# One curve at three magnifications

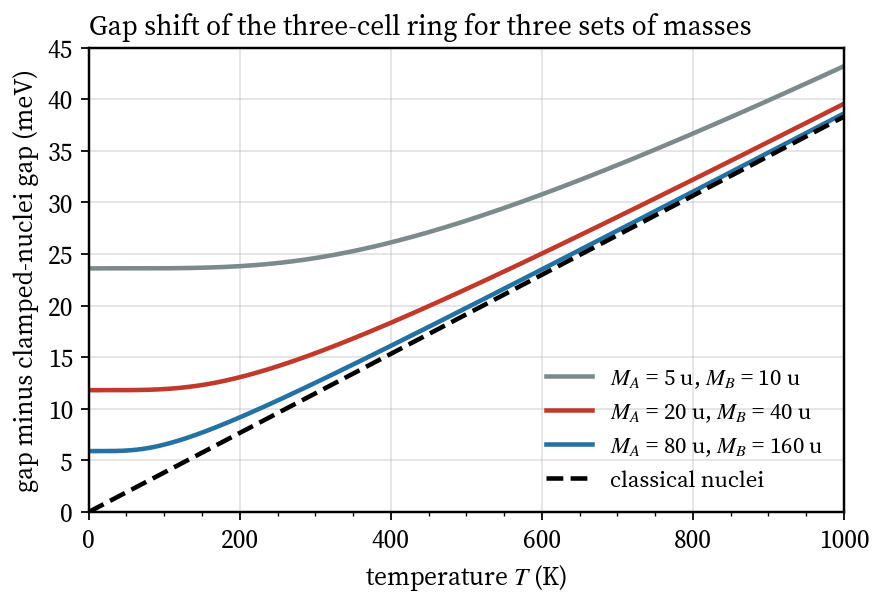

The curves belong to a model ring of three cells, each with one atom A and one atom B. They show how far nuclear motion raises the electronic gap above its value for clamped nuclei. The gap is averaged over harmonic vibrations at fixed volume, to second order in the displacements. Only the masses differ between the solid curves.

## The scaling law

Multiply every mass of the red system by the same factor $s$ and leave the springs alone. Each vibration keeps its pattern of motion, while its angular frequency $\omega$ becomes $\omega/\sqrt{s}$.

Let $x$ be the amplitude of one such pattern and $\mu$ its effective mass. At temperature $T$,

$$\langle x^2\rangle=\frac{\hbar}{2\mu\omega}\coth\frac{\hbar\omega}{2k_BT}.$$

The new masses change this in two places:

- The product $\mu\omega$ grows by $\sqrt{s}$, so the prefactor shrinks by $\sqrt{s}$.
- Inside the coth, $\omega/T$ becomes $\omega/(\sqrt{s}\,T)$, as if the original system were at temperature $\sqrt{s}\,T$.

Since $\langle x\rangle=0$, the gap shift $\Delta$ is a sum of these mean squares. Their coefficients say how the gap responds to a given distortion, which doesn't depend on mass. Every term therefore scales alike, whatever its frequency:

$$\Delta_s(T)=\frac{1}{\sqrt{s}}\,\Delta_1(\sqrt{s}\,T).$$

Here $\Delta_1$ is the red curve. Changing all masses together magnifies or shrinks the whole curve about the origin, equally along both axes.

## Test it, then use it

Grey has $s=1/4$, so it should be red magnified twice. Red at 400 K stands a little above 18 meV; grey at 800 K should then stand near 37 meV, and it does. Now lay a ruler from the origin through these two points. Blue, with $s=4$, must cross the ruler at 200 K. Read its height there and compare it with half the red value.

The dashed line passes the same test in a special way: magnifying a straight line through the origin returns the same line. Classical nuclei can thus have a temperature-dependent shift with no mass dependence at all.

Now take a ring that isn't drawn, with $M_A=45$ u and $M_B=90$ u. What is its gap shift at 400 K?

Relative to red, $s=45/20=2.25$ and $\sqrt{s}=1.5$. The law sends you to the red curve at $1.5\times400=600$ K. Read the height there and divide by 1.5. You should get about 16.7 meV, which fits between the red and blue curves at 400 K.

The recipe needs both masses to change by the same factor. If only A is replaced by a heavier isotope, the patterns of motion can change too, and a single magnification no longer has to work.